## Massive Dirac bands and spin-valley locking in a 2H-type monolayer

### Premises and conventions

The system is a model monolayer $MX_2$ with the symmetry of one layer of a 2H dichalcogenide. The metal atoms form a triangular lattice in the plane $z=0$, with primitive vectors

$$\mathbf a_1=a(1,0),\qquad \mathbf a_2=a\left(\tfrac12,\tfrac{\sqrt3}{2}\right).$$

The chalcogen atoms lie in pairs at heights $\pm z_0$ above and below the centres of one of the two sets of metal triangles. The layer is therefore invariant under the threefold rotation $C_3$ about a metal site and under the horizontal mirror $\sigma_h: z\to -z$. It has no inversion centre.

The derivation uses these premises.

1. Each metal site carries orthonormal orbitals $\varphi_m$, $m=0,\pm1,\pm2$, which transform as atomic $d$ orbitals with angular dependence $e^{im\phi}$ about $z$. The chalcogen orbitals enter through the effective hopping amplitudes between these orbitals.
2. Without spin-orbit coupling, the Hamiltonian is invariant under $C_3$, $\sigma_h$ and time reversal.
3. At the zone corners the conduction edge has $m=0$. The valence edge has $m=+2$ at one corner and $m=-2$ at the opposite one.
4. Near the corners the Hamiltonian is projected onto these two edge states, and its matrix elements are kept to first order in the wave vector measured from the corner.
5. Spin-orbit coupling is the atomic term on the metal site, projected onto the same two states.

Symmetry determines which orbitals can mix. The energetic order of the orbitals is the separate premise 3.

The real orbital $d_{z^2}$ is $\varphi_0$, and the phases of the others are chosen so that

$$\varphi_{\pm2}=\frac{d_{x^2-y^2}\pm i\,d_{xy}}{\sqrt2},\qquad \varphi_m^*=\varphi_{-m}\quad(m=0,\pm2).$$

The two inequivalent zone corners are $\tau\mathbf K$, with $\mathbf K=(4\pi/3a,0)$ and $\tau=\pm1$. The valley $\tau=+1$ is the one whose valence edge has $m=+2$. This choice is possible for either orientation of the layer: a rotation of the axes by $\pi$ exchanges $\mathbf K$ and $-\mathbf K$, while $e^{im\pi}=1$ for $m=0,\pm2$ leaves the orbital labels unchanged.

The symbol $s=\pm1$ denotes the eigenvalue of the Pauli matrix $s_z$ of the real spin. The matrices $\sigma_x,\sigma_y,\sigma_z$ act on the orbital pair, ordered as (conduction, valence).

### Symmetry of the edge states

Under $\sigma_h$ a $d$ orbital acquires the factor $(-1)^m$. The orbitals $m=0,\pm2$ are even and $m=\pm1$ are odd, so without spin-orbit coupling these two groups do not mix at any in-plane wave vector. It suffices to consider the even group.

Define the Bloch sums

$$|\mathbf k,m\rangle=\frac1{\sqrt N}\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\,\varphi_m(\mathbf r-\mathbf R).$$

The rotation acts on functions by $(C_3\psi)(\mathbf r)=\psi(C_3^{-1}\mathbf r)$, hence $C_3\varphi_m=e^{-2\pi im/3}\varphi_m$. Relabelling the lattice sum by $\mathbf R'=C_3\mathbf R$ gives

$$C_3|\mathbf k,m\rangle=e^{-2\pi im/3}\,|C_3\mathbf k,m\rangle .$$

Let $H_{mm'}(\mathbf k)=\langle\mathbf k,m|H|\mathbf k,m'\rangle$. Since $C_3$ is unitary and commutes with $H$,

$$H_{mm'}(\mathbf k)=e^{2\pi i(m-m')/3}\,H_{mm'}(C_3\mathbf k).$$

At the corner,

$$C_3\mathbf K-\mathbf K=\left(-\frac{2\pi}{a},\frac{2\pi}{\sqrt3\,a}\right).$$

The scalar products of this vector with $\mathbf a_1$ and $\mathbf a_2$ are $-2\pi$ and $0$, so it is a reciprocal lattice vector. Bloch sums whose wave vectors differ by a reciprocal lattice vector are identical. With $\mathbf k=\mathbf K+\mathbf q$ and $H_{mm'}$ regarded as a function of $\mathbf q$, the condition becomes

$$H_{mm'}(\mathbf q)=e^{2\pi i(m-m')/3}\,H_{mm'}(C_3\mathbf q).\tag{1}$$

At $\mathbf q=0$, an off-diagonal element can be nonzero only if $m-m'$ is a multiple of 3. No two of the values $0,2,-2$ satisfy this. The states $m=0$, $m=2$ and $m=-2$ are therefore separate eigenstates at $\mathbf K$. The operations $C_3$ and $\sigma_h$ generate the group $C_{3h}$, whose representations label these states.

By premise 3, the edge states are

$$|c\rangle=|d_{z^2}\rangle,\qquad |v_\tau\rangle=\frac{1}{\sqrt2}\left(|d_{x^2-y^2}\rangle+i\tau|d_{xy}\rangle\right),$$

where the kets stand for Bloch sums at $\tau\mathbf K$.

### The linear coupling

Write $q_\pm=q_x\pm iq_y$. Rotation gives $(C_3\mathbf q)_\pm=e^{\pm2\pi i/3}q_\pm$.

A diagonal element has $m=m'$, so its linear part $Aq_++Bq_-$ must equal $e^{2\pi i/3}Aq_++e^{-2\pi i/3}Bq_-$. Both coefficients vanish.

For the element between $c$ ($m=0$) and $v_+$ ($m'=2$), the prefactor in (1) is $e^{-4\pi i/3}=e^{2\pi i/3}$. The linear part must satisfy

$$Aq_++Bq_-=e^{4\pi i/3}Aq_++Bq_- .$$

Thus $A=0$, while $B$ is unrestricted:

$$H_{cv}(\mathbf q)=B\,q_-+O(q^2).$$

Nearest-neighbour hops give $B$ explicitly. Let $T(\mathbf R)$ be the coefficient of $e^{i\mathbf k\cdot\mathbf R}$ in $H_{cv}$. The rotation condition requires $T(C_3\mathbf R)=e^{-2\pi i/3}T(\mathbf R)$. The six neighbours form two rotation orbits, starting from $a\hat{\mathbf x}$ with amplitude $T_1$ and from $-a\hat{\mathbf x}$ with amplitude $T_2$. For $\mathbf R_j=C_3^{\,j}a\hat{\mathbf x}$,

$$e^{i\mathbf K\cdot\mathbf R_j}=e^{4\pi i/3},\qquad
\mathbf q\cdot\mathbf R_j=\frac a2\left(q_-e^{2\pi ij/3}+q_+e^{-2\pi ij/3}\right).$$

Summing over $j=0,1,2$ with the weights $e^{-2\pi ij/3}$ removes the constant and the $q_+$ term. It leaves

$$B=\frac{3ia}{2}\left(e^{4\pi i/3}T_1-e^{-4\pi i/3}T_2\right).\tag{2}$$

The coupling is a length $a$ times an energy. For any set of hops, define $t=|B|/a$ and take $t>0$. The phase of $B$ is absorbed into $|c\rangle$ at $\tau=+1$, which gives $H_{cv}=at(q_x-iq_y)$.

The other valley follows from time reversal. Without spin this is complex conjugation, which maps $|\mathbf K+\mathbf q,m\rangle$ to $|-\mathbf K-\mathbf q,-m\rangle$. With the basis at $-\mathbf K$ defined as the conjugate of the basis at $\mathbf K$,

$$H^{(-)}(\mathbf q)=\left[H^{(+)}(-\mathbf q)\right]^*.$$

Consequently $H^{(-)}_{cv}=-at(q_x+iq_y)$. Let $\Delta>0$ be the energy difference between the two edge states without spin-orbit coupling, and put the energy zero midway between them. Both valleys are then described by

$$H_0=at(\tau q_x\sigma_x+q_y\sigma_y)+\frac{\Delta}{2}\sigma_z.\tag{3}$$

By premise 4, quadratic matrix elements are set to zero. These include the ones that elimination of the remaining even orbital, $m=-2\tau$, would generate.

### Spin-orbit coupling

Let $\mathbf L$ be the orbital angular momentum in units of $\hbar$. The atomic coupling is

$$H_{\rm so}=\frac{\lambda}{2}\,\mathbf L\cdot\mathbf s
=\frac{\lambda}{2}\left[L_zs_z+\frac12(L_+s_-+L_-s_+)\right],$$

with $L_\pm=L_x\pm iL_y$ and $s_\pm=s_x\pm is_y$. The model takes $0<\lambda<\Delta$.

The operators $L_\pm$ change $m$ by one. They have no matrix elements within the pair $m=0,2\tau$, whose members differ by two. The remaining operator has $L_z=0$ on $|c\rangle$ and $L_z=2\tau$ on $|v_\tau\rangle$. The projected coupling is therefore zero for the conduction state and $\lambda\tau s$ for the valence state. Since $(1-\sigma_z)/2$ projects onto the valence state,

$$H=at(\tau q_x\sigma_x+q_y\sigma_y)+\frac{\Delta}{2}\sigma_z-\lambda\tau s\,\frac{\sigma_z-1}{2}.\tag{4}$$

The spin component $s$ is conserved by this Hamiltonian. Time reversal changes $(\tau,s,\mathbf q)$ to $(-\tau,-s,-\mathbf q)$ and leaves $\tau s$ unchanged, as required. An inversion centre would relate $(\tau,s)$ to $(-\tau,s)$ and force $\lambda\tau s$ to vanish; the splitting is compatible with the layer because it has no inversion centre.

### Bands, gaps and masses

Collecting the terms proportional to $\sigma_z$ and to the unit matrix gives

$$H=\frac{\lambda\tau s}{2}+at(\tau q_x\sigma_x+q_y\sigma_y)+\frac{\Delta_{\tau s}}{2}\sigma_z,
\qquad \Delta_{\tau s}=\Delta-\lambda\tau s .$$

The matrix part has the form $\mathbf d\cdot\boldsymbol\sigma$, and $(\mathbf d\cdot\boldsymbol\sigma)^2=|\mathbf d|^2$. Its eigenvalues are $\pm D$, where $D=|\mathbf d|$. Hence

$$E_\pm(\mathbf q)=\frac{\lambda\tau s}{2}\pm D,\qquad
D=\sqrt{\frac{\Delta_{\tau s}^2}{4}+a^2t^2q^2}.\tag{5}$$

At $q=0$ the conduction energy is $\Delta/2$ for both spins, and the valence energy is $-\Delta/2+\lambda\tau s$. The gap between states of equal spin is $\Delta-\lambda\tau s$, and the valence splitting is $2\lambda$.

For $atq\ll\Delta_{\tau s}$, expansion of the square root gives

$$D=\frac{\Delta_{\tau s}}2+\frac{a^2t^2q^2}{\Delta_{\tau s}}+O(q^4).$$

Comparison of the quadratic term with $\hbar^2q^2/2m^*$ yields

$$m^*_{\tau s}=\frac{\hbar^2(\Delta-\lambda\tau s)}{2a^2t^2}.\tag{6}$$

This is the mass of an electron at the conduction edge and of a hole at the valence edge. The conduction states of opposite spin, degenerate at $q=0$, separate at finite $q$ because their masses differ.

### Spin-valley locking and the density of states

The valence band with $\tau s=+1$ has its maximum at $-\Delta/2+\lambda$, and the one with $\tau s=-1$ has its maximum at $-\Delta/2-\lambda$. The conduction energies start at $\Delta/2$, which exceeds $-\Delta/2+\lambda$ because $\lambda<\Delta$. In the energy window

$$-\frac\Delta2-\lambda<E\le-\frac\Delta2+\lambda$$

every state of the model has $s=\tau$. The spin is up in valley $\mathbf K$ and down in valley $-\mathbf K$. This is spin-valley locking. An elastic scattering event between the valleys in this window must reverse the spin. A perturbation that does not act on spin has zero matrix element for it, since the initial and final spin states are orthogonal.

The number of holes that the window can hold follows from the density of states. For one valley and one spin, the number of states per area and per interval $dq$ is $q/2\pi$. From (5), $dD/dq=a^2t^2q/D$. Division gives

$$g_{\tau s}(E)=\frac{q}{2\pi}\,\frac{D}{a^2t^2q}
=\frac{|E-\lambda\tau s/2|}{2\pi a^2t^2},\qquad
\left|E-\frac{\lambda\tau s}{2}\right|\ge\frac{\Delta_{\tau s}}2 .\tag{7}$$

At zero temperature, lowering the Fermi energy through the whole window empties the upper valence band in each valley down to the top of the lower one. The two valleys together contain the hole density

$$p_{\rm lock}=2\int_{-\Delta/2-\lambda}^{-\Delta/2+\lambda}\frac{\lambda/2-E}{2\pi a^2t^2}\,dE
=\frac{\lambda(\Delta+\lambda)}{\pi a^2t^2}.\tag{8}$$

The upper valence band of each valley is then empty inside a circle of radius $q_0$. Two circles of one spin each give $p_{\rm lock}=2\,\pi q_0^2/(2\pi)^2=q_0^2/2\pi$, so

$$q_0=\frac{\sqrt{2\lambda(\Delta+\lambda)}}{at}.\tag{9}$$

### Berry curvature

For a normalised two-component eigenvector $|n\rangle$ of $H$, the curvature is defined by

$$\Omega_n=\partial_xA_y-\partial_yA_x
=i\left(\langle\partial_xn|\partial_yn\rangle-\langle\partial_yn|\partial_xn\rangle\right),
\qquad A_j=i\langle n|\partial_jn\rangle,$$

where $\partial_j=\partial/\partial q_j$. Differentiating $H|n\rangle=E_n|n\rangle$ and projecting onto the other eigenvector $|m\rangle$ gives

$$\langle m|\partial_jn\rangle=\frac{\langle m|\partial_jH|n\rangle}{E_n-E_m}.$$

Insert $|n\rangle\langle n|+|m\rangle\langle m|=1$ between the derivatives in $\Omega_n$. Normalisation implies $\langle\partial_jn|n\rangle=-\langle n|\partial_jn\rangle$, so the contribution of $|n\rangle\langle n|$ cancels between the two terms. With $(E_n-E_m)^2=4D^2$,

$$\Omega_n=\frac{i}{4D^2}\left(\langle n|\partial_xH|m\rangle\langle m|\partial_yH|n\rangle-\langle n|\partial_yH|m\rangle\langle m|\partial_xH|n\rangle\right).$$

Replacing $m$ by $n$ in the intermediate state would give a vanishing difference. That term may be added, and completeness then turns the bracket into a commutator:

$$\Omega_n=\frac{i\,\langle n|[\partial_xH,\partial_yH]|n\rangle}{4D^2}.$$

Here $\partial_xH=at\tau\sigma_x$ and $\partial_yH=at\sigma_y$, so the commutator is $2i\tau a^2t^2\sigma_z$. The eigenprojectors $\frac12(1\pm\mathbf d\cdot\boldsymbol\sigma/D)$ give $\langle\sigma_z\rangle_\pm=\pm\Delta_{\tau s}/2D$. It follows that

$$\Omega_\pm(\mathbf q)=\mp\frac{\tau a^2t^2\Delta_{\tau s}}{4D^3}
=\mp\tau\,\frac{2a^2t^2\Delta_{\tau s}}{\left(\Delta_{\tau s}^2+4a^2t^2q^2\right)^{3/2}}.\tag{10}$$

At the band edges its magnitude is

$$|\Omega_\pm(0)|=\frac{2a^2t^2}{(\Delta-\lambda\tau s)^2}.\tag{11}$$

The valence curvature is positive in valley $\mathbf K$ and negative in $-\mathbf K$. Its integral over a disc of radius $Q$ follows with the substitution $u=4a^2t^2q^2$:

$$\Phi_-(Q)=\int_0^Q2\pi q\,\Omega_-(q)\,dq
=\tau\pi\left(1-\frac{\Delta_{\tau s}}{\sqrt{\Delta_{\tau s}^2+4a^2t^2Q^2}}\right).\tag{12}$$

For the upper valence band at $Q=q_0$, equation (9) gives

$$(\Delta-\lambda)^2+8\lambda(\Delta+\lambda)=(\Delta+3\lambda)^2,$$

and therefore

$$\Phi_-(q_0)=\frac{4\pi\tau\lambda}{\Delta+3\lambda}.\tag{13}$$

The curvature integrals of the two hole pockets have equal magnitude and opposite sign, so their sum is zero.

### Numerical illustration: a model MoSe₂ monolayer

The in-plane lattice constant of bulk 2H-MoSe₂ is $a=$ 3.289 Å at 300 K (compiled value, arXiv:1605.07067). The model monolayer is assumed to have the same lattice constant. The remaining parameters are assumed: $\Delta=$ 1.5 eV, $t=$ 0.9 eV and $\lambda=$ 0.09 eV. The results below are properties of this model.

The coupling is $at=$ 2.96 eV Å, and the valence splitting is $2\lambda=$ 180 meV. Equations (6) and (11) give the following edge values, with $m_e$ the free-electron mass.

| Quantity | $\tau s=+1$ | $\tau s=-1$ |
|---|---|---|
| Gap $\Delta-\lambda\tau s$ (eV) | 1.41 | 1.59 |
| Mass $m^*/m_e$ | 0.613 | 0.691 |
| Curvature magnitude (Å²) | 8.81 | 6.93 |

The smaller gap goes with the smaller mass and the larger curvature, in agreement with the dependence of (6) and (11) on $\Delta-\lambda\tau s$.

At zero temperature, equation (8) gives a locked hole density $p_{\rm lock}=$ 5.20 × 10¹³ cm⁻². The corresponding pocket radius is $q_0=$ 0.181 Å⁻¹, which is 0.142 of the distance $4\pi/3a$ from the zone centre to a corner. By (13), the curvature integrated over the pocket in valley $\mathbf K$ is 0.639. Up to this density, all holes in valley $\mathbf K$ belong to the spin-up band and all holes in valley $-\mathbf K$ belong to the spin-down band.

The plot below shows the two valence bands of (5) in valley $\mathbf K$ along $q_y=0$, for $a=$ 3.289 Å, $\Delta=$ 1.5 eV, $t=$ 0.9 eV and $\lambda=$ 0.09 eV. Above the horizontal line at $-\Delta/2-\lambda$ only the spin-up band has states. This band crosses the line at $q_x=\pm q_0$, the edges of the largest spin-locked hole pocket.

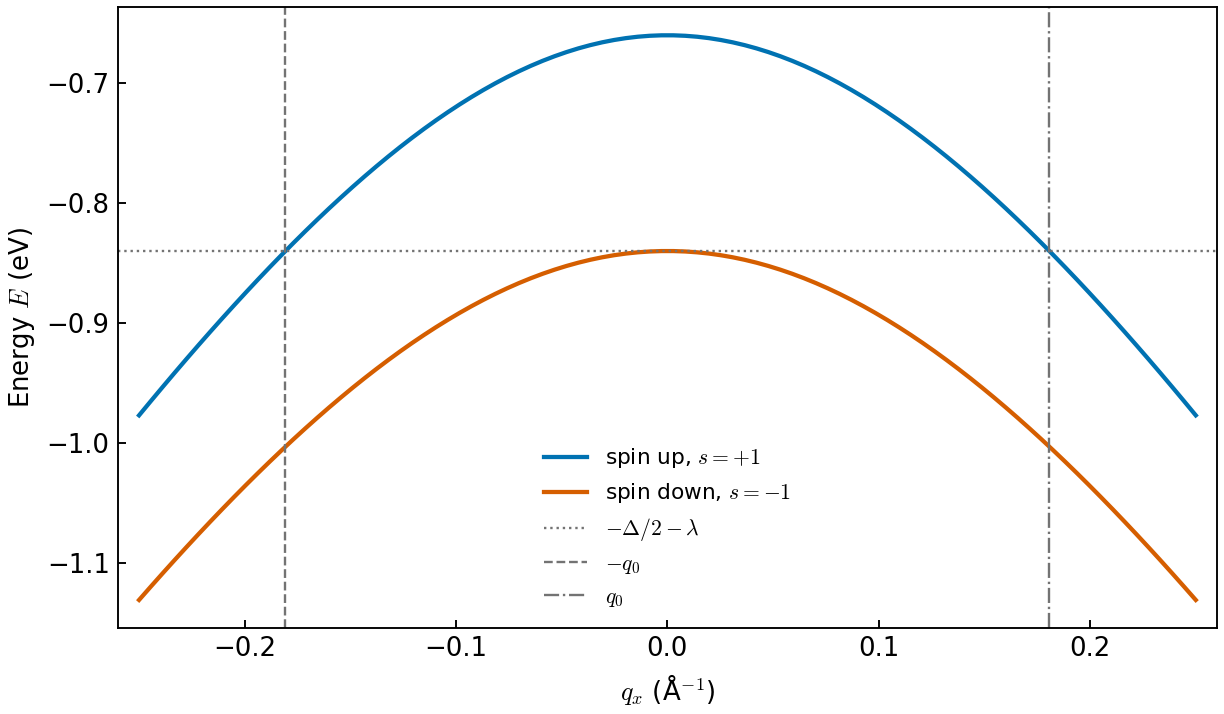

